\paragraph{The claim, with its symbols.}
Water carrying dissolved carbon dioxide flows along one side of a gas-permeable membrane on its way to an ion exchanger. Air free of carbon dioxide flows along the other side in the opposite direction. Let $L$ and $G$ be the volume flows of water and air, $A$ the membrane area, and $c_{\mathrm{in}}$ and $c_{\mathrm{out}}$ the amounts of dissolved carbon dioxide per volume of water at the water inlet and outlet. With
\begin{equation}
S=\frac{HG}{L},\qquad N=\frac{KA}{L},
\label{groups}
\end{equation}
the claim is
\begin{equation}
\frac{c_{\mathrm{out}}}{c_{\mathrm{in}}}
=\frac{S-1}{S\,e^{N(1-1/S)}-1}\quad(S\neq1),
\qquad
\frac{c_{\mathrm{out}}}{c_{\mathrm{in}}}=\frac{1}{1+N}\quad(S=1).
\label{claim}
\end{equation}
Here $H$ is the ratio of the concentration in the gas to that in the water at equilibrium, both in amount per volume, so $H$ is dimensionless. The coefficient $K$ is an overall one, referred to concentrations in the water, and has the dimension of a velocity.

\paragraph{The premises.}
\begin{enumerate}
\item The state is steady, and $L$, $G$, $H$ and $K$ are positive and the same everywhere in the module. The flow $G$ is measured at the temperature and pressure of the module.
\item Each stream is in plug flow: at a given position it has one mixed concentration, and it carries carbon dioxide along the module by flow alone.
\item No reaction makes or consumes dissolved carbon dioxide inside the module. The concentration $c$ counts molecular carbon dioxide and leaves out bicarbonate ions.
\item The entering air contains no carbon dioxide.
\item The flux through each layer between the two streams is proportional to the concentration difference across that layer, and water and gas are in equilibrium where they meet.
\end{enumerate}

\paragraph{Why the driving force is $c-g/H$, and what $K$ contains.}
Let $g$ be the concentration in the air stream. The difference $c-g$ is no driving force, because equilibrium means $g=Hc$ and not $g=c$. Take a membrane with gas-filled pores, so that water and gas meet at its wet face. Let $c_i$ and $g_i=Hc_i$ be the concentrations on the two sides of that meeting surface, and $g_w$ the gas concentration at the dry face. The same flux $J$, in amount per area and time, crosses the water layer, the pores and the gas layer:
\begin{equation}
J=k_\ell(c-c_i),\qquad J=k_m(g_i-g_w),\qquad J=k_g(g_w-g).
\label{layers}
\end{equation}
Divide the first relation by $k_\ell$, the second by $Hk_m$ and the third by $Hk_g$, and add. Since $g_i/H=c_i$, the intermediate concentrations cancel:
\begin{equation}
J\left(\frac1{k_\ell}+\frac1{Hk_m}+\frac1{Hk_g}\right)
=(c-c_i)+\frac{g_i-g}{H}=c-\frac gH .
\label{series}
\end{equation}
Hence
\begin{equation}
J=K\left(c-\frac gH\right),\qquad
\frac1K=\frac1{k_\ell}+\frac1{Hk_m}+\frac1{Hk_g}.
\label{flux}
\end{equation}
The factors $H$ in the last two resistances convert gas-side coefficients to the water-side scale. A coefficient referred to the gas would multiply $Hc-g$ instead, and would equal $K/H$. Putting it into $N$ without the factor $H$ would change the result.

\paragraph{Why area serves as the coordinate.}
Let $a$ be the membrane area that the water has already passed. It runs from $a=0$ at the water inlet to $a=A$ at the water outlet. Because the flux is an amount per area, the amount crossing a strip is $J\,da$, whatever the shape of the channels. The boundary conditions are
\begin{equation}
c(0)=c_{\mathrm{in}},\qquad g(A)=0.
\label{boundary}
\end{equation}
They sit at opposite ends. The value $c(A)=c_{\mathrm{out}}$ is unknown and has to be carried through the calculation as a constant.

\paragraph{The sign in the air balance.}
In a strip from $a$ to $a+da$, the water enters at $a$ and leaves at $a+da$. The air enters at $a+da$ and leaves at $a$. Inflow minus outflow equals the loss $J\,da$ for the water and equals $-J\,da$ for the air:
\begin{equation}
L\,c(a)-L\,c(a+da)=J\,da,\qquad
G\,g(a+da)-G\,g(a)=-J\,da .
\label{strip}
\end{equation}
Division by $da$ and the limit $da\to0$ give
\begin{equation}
L\frac{dc}{da}=-J,\qquad G\frac{dg}{da}=-J .
\label{odes}
\end{equation}
Both concentrations fall with increasing $a$. For the air this means that its concentration rises along its own direction of travel.

\paragraph{The balance that removes $g$.}
Subtracting the two equations in \eqref{odes} shows that $Lc-Gg$ does not depend on $a$. This quantity is the net flow of carbon dioxide toward the water outlet. Its value follows most simply at $a=A$, where $g=0$:
\begin{equation}
Lc-Gg=Lc_{\mathrm{out}}
\quad\Longrightarrow\quad
\frac gH=\frac{L}{HG}\,(c-c_{\mathrm{out}})=\frac{c-c_{\mathrm{out}}}{S}.
\label{operating}
\end{equation}

\paragraph{One equation for the driving force.}
Write $D=c-g/H$. From \eqref{operating},
\begin{equation}
D=\left(1-\frac1S\right)c+\frac{c_{\mathrm{out}}}{S}.
\label{drive}
\end{equation}
The second term is constant. Differentiating, and using $dc/da=-KD/L$ from \eqref{flux} and \eqref{odes}, gives
\begin{equation}
\frac{dD}{da}=\left(1-\frac1S\right)\frac{dc}{da}
=-\frac KL\left(1-\frac1S\right)D .
\label{driveode}
\end{equation}
This is a linear equation with a constant coefficient. At the water outlet $g=0$, so $D(A)=c_{\mathrm{out}}$, and the solution is
\begin{equation}
D(a)=c_{\mathrm{out}}\exp\left[\frac{K(A-a)}{L}\left(1-\frac1S\right)\right].
\label{drivesol}
\end{equation}
For $S>1$ the driving force shrinks toward the water outlet. For $S<1$ it grows toward the water outlet.

\paragraph{Closing the loop on the unknown outlet.}
At $a=0$ the driving force is known in two ways. Equation \eqref{drive} with $c=c_{\mathrm{in}}$ gives one expression, and \eqref{drivesol} gives the other:
\begin{equation}
\left(1-\frac1S\right)c_{\mathrm{in}}+\frac{c_{\mathrm{out}}}{S}
=c_{\mathrm{out}}\,e^{N(1-1/S)} .
\label{closure}
\end{equation}
Multiply by $S$ and collect the terms in $c_{\mathrm{out}}$:
\begin{equation}
(S-1)\,c_{\mathrm{in}}=\left[S\,e^{N(1-1/S)}-1\right]c_{\mathrm{out}} .
\label{collect}
\end{equation}
Division by the bracket yields the first part of \eqref{claim}. The division is allowed for $S\neq1$ and $N>0$. If $S>1$, both $S$ and the exponential exceed 1, so the bracket is positive. If $S<1$, both are below 1, so the bracket is negative. In each case it has the sign of $S-1$, and the ratio is positive.

\paragraph{The case $S=1$, twice.}
The fraction in \eqref{claim} has the form $0/0$ at $S=1$. Put $S=1+\varepsilon$. Then $N(1-1/S)=N\varepsilon+O(\varepsilon^2)$, and
\begin{equation}
S\,e^{N(1-1/S)}-1=(1+\varepsilon)(1+N\varepsilon)-1+O(\varepsilon^2)
=(1+N)\varepsilon+O(\varepsilon^2).
\label{expansion}
\end{equation}
The numerator is $\varepsilon$, so the ratio tends to $1/(1+N)$. A limit of solutions is not yet the solution at the limit, but here the direct calculation agrees. With $S=1$, equation \eqref{drive} reads $D=c_{\mathrm{out}}$ everywhere. Then $dc/da=-Kc_{\mathrm{out}}/L$, the concentration falls linearly, and integration from $0$ to $A$ gives $c_{\mathrm{in}}-c_{\mathrm{out}}=Nc_{\mathrm{out}}$. This is the second part of \eqref{claim}.

\paragraph{What unlimited area achieves.}
Let $N\to\infty$ at fixed $S$. For $S>1$ the exponential diverges, and for $S=1$ the denominator $1+N$ diverges; the outlet ratio tends to 0 in both cases. For $S<1$ the exponential vanishes, and
\begin{equation}
\frac{c_{\mathrm{out}}}{c_{\mathrm{in}}}\to 1-S .
\label{floor}
\end{equation}
The balance \eqref{operating}, taken at $a=0$, explains this floor. The leaving air then has $g(0)=HSc_{\mathrm{in}}/S=Hc_{\mathrm{in}}$, which is equilibrium with the entering water. The air can take up no more, however large the membrane.

\paragraph{What unlimited air achieves.}
Let $S\to\infty$ at fixed $N$, which means more air at an unchanged $K$. Dividing numerator and denominator of \eqref{claim} by $S$ gives the limit $e^{-N}$. The ratio approaches this limit from above, as follows. Let $x=c_{\mathrm{out}}/c_{\mathrm{in}}$ and $u=c/c_{\mathrm{in}}$. Separating variables in $dc/da=-KD/L$ gives
\begin{equation}
N=\int_x^1\frac{du}{u-(u-x)/S}.
\label{integral}
\end{equation}
The denominator is $D/c_{\mathrm{in}}$, which is positive by \eqref{drivesol}. Raising $S$ at fixed $x$ enlarges the denominator for every $u>x$, so the integral falls. Raising $x$ at fixed $S$ enlarges the denominator and shortens the interval, so the integral falls again. To keep $N$ fixed while $S$ rises, $x$ must therefore fall. Since $x$ decreases strictly toward $e^{-N}$, it stays above $e^{-N}$ for every finite $S$.

\paragraph{What reversing the air does.}
If the clean air enters together with the water, its balance becomes $G\,dg/da=+J$ with $g(0)=0$. Then $g/H=(c_{\mathrm{in}}-c)/S$, and the driving force is $D=(1+1/S)c-c_{\mathrm{in}}/S$. It starts at $D(0)=c_{\mathrm{in}}$ and decays with the exponent $-N(1+1/S)$ over the whole module. Solving for $c$ at $a=A$ gives
\begin{equation}
\left.\frac{c_{\mathrm{out}}}{c_{\mathrm{in}}}\right|_{\mathrm{parallel}}
=\frac{1+S\,e^{-N(1+1/S)}}{1+S}.
\label{parallel}
\end{equation}
For $N\to\infty$ this tends to $1/(1+S)$, which is positive for every finite $S$. At finite $S$, parallel flow thus has a positive floor even with unlimited area, whereas the countercurrent ratio tends to 0 for $S\geq1$.

The plot below shows the outlet ratio against $N$ on a logarithmic scale, for countercurrent flow at $S=1/2$, 1 and 3 and in the limit $S\to\infty$, and for parallel flow at $S=3$. The countercurrent curve for $S=1/2$ levels off at its floor of 1/2, and the parallel curve at 1/4. The countercurrent curves for $S=1$ and $S=3$ keep falling, but stay above the limit $e^{-N}$ for every $N>0$.

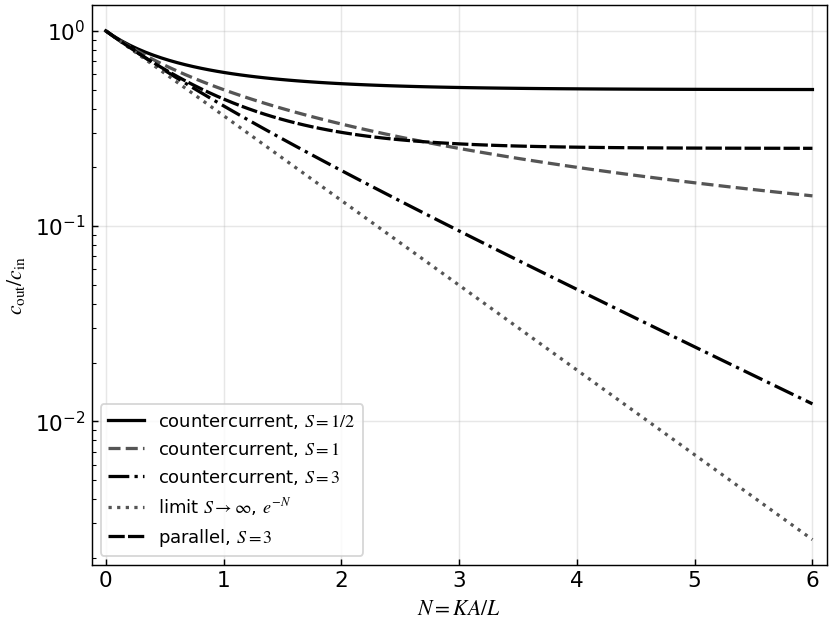

\paragraph{Reading the formula for area.}
Dividing \eqref{closure} by $c_{\mathrm{out}}$ and taking the logarithm gives the $N$ required for a chosen ratio $x$:
\begin{equation}
N=\frac{S}{S-1}\,\ln\left[\frac1x\left(1-\frac1S\right)+\frac1S\right]
\qquad(S\neq1).
\label{design}
\end{equation}
The bracket is positive if $x>1-S$. For $S<1$ this is the floor \eqref{floor} again; for $S>1$ every $x$ between 0 and 1 can be chosen.

\paragraph{Numbers for a model degasser before ion exchange.}
Water flows at 0.003 m$^3$/s and clean air at 0.0075 m$^3$/s along 200 m$^2$ of membrane. The entering water holds 0.1 mol/m$^3$ of dissolved carbon dioxide. The Henry ratio $H=$ 1.2 and the overall coefficient $K=$ 0.05 mm/s are assumed values, so the results belong to this model.

The two groups in \eqref{groups} are $S=$ 3 and $N=$ 3.33. Equation \eqref{claim} gives an outlet ratio of 0.0750, hence $c_{\mathrm{out}}=$ 0.00750 mol/m$^3$. Over 3600 s, the water brings 1.08 mol of dissolved carbon dioxide into the module and carries 0.0809 mol onward to the ion exchanger.

By \eqref{operating}, the air leaves with 0.0370 mol/m$^3$, below the equilibrium value $Hc_{\mathrm{in}}=$ 0.120 mol/m$^3$. At 298 K and 100 kPa, the ideal gas law makes the added carbon dioxide equal to 0.092 \% of the air flow by volume; the first premise, which takes $G$ as the same everywhere, neglects this contribution to the change in $G$.

With the same $S$ and $N$ but parallel flow, \eqref{parallel} gives a ratio of 0.259, larger than the countercurrent one. More air at the same $K$ could lower the countercurrent ratio toward $e^{-N}=$ 0.0357, but not to it. To reach a ratio of 0.01 at the present air flow, \eqref{design} requires $N=$ 6.31, which is 378 m$^2$ of membrane.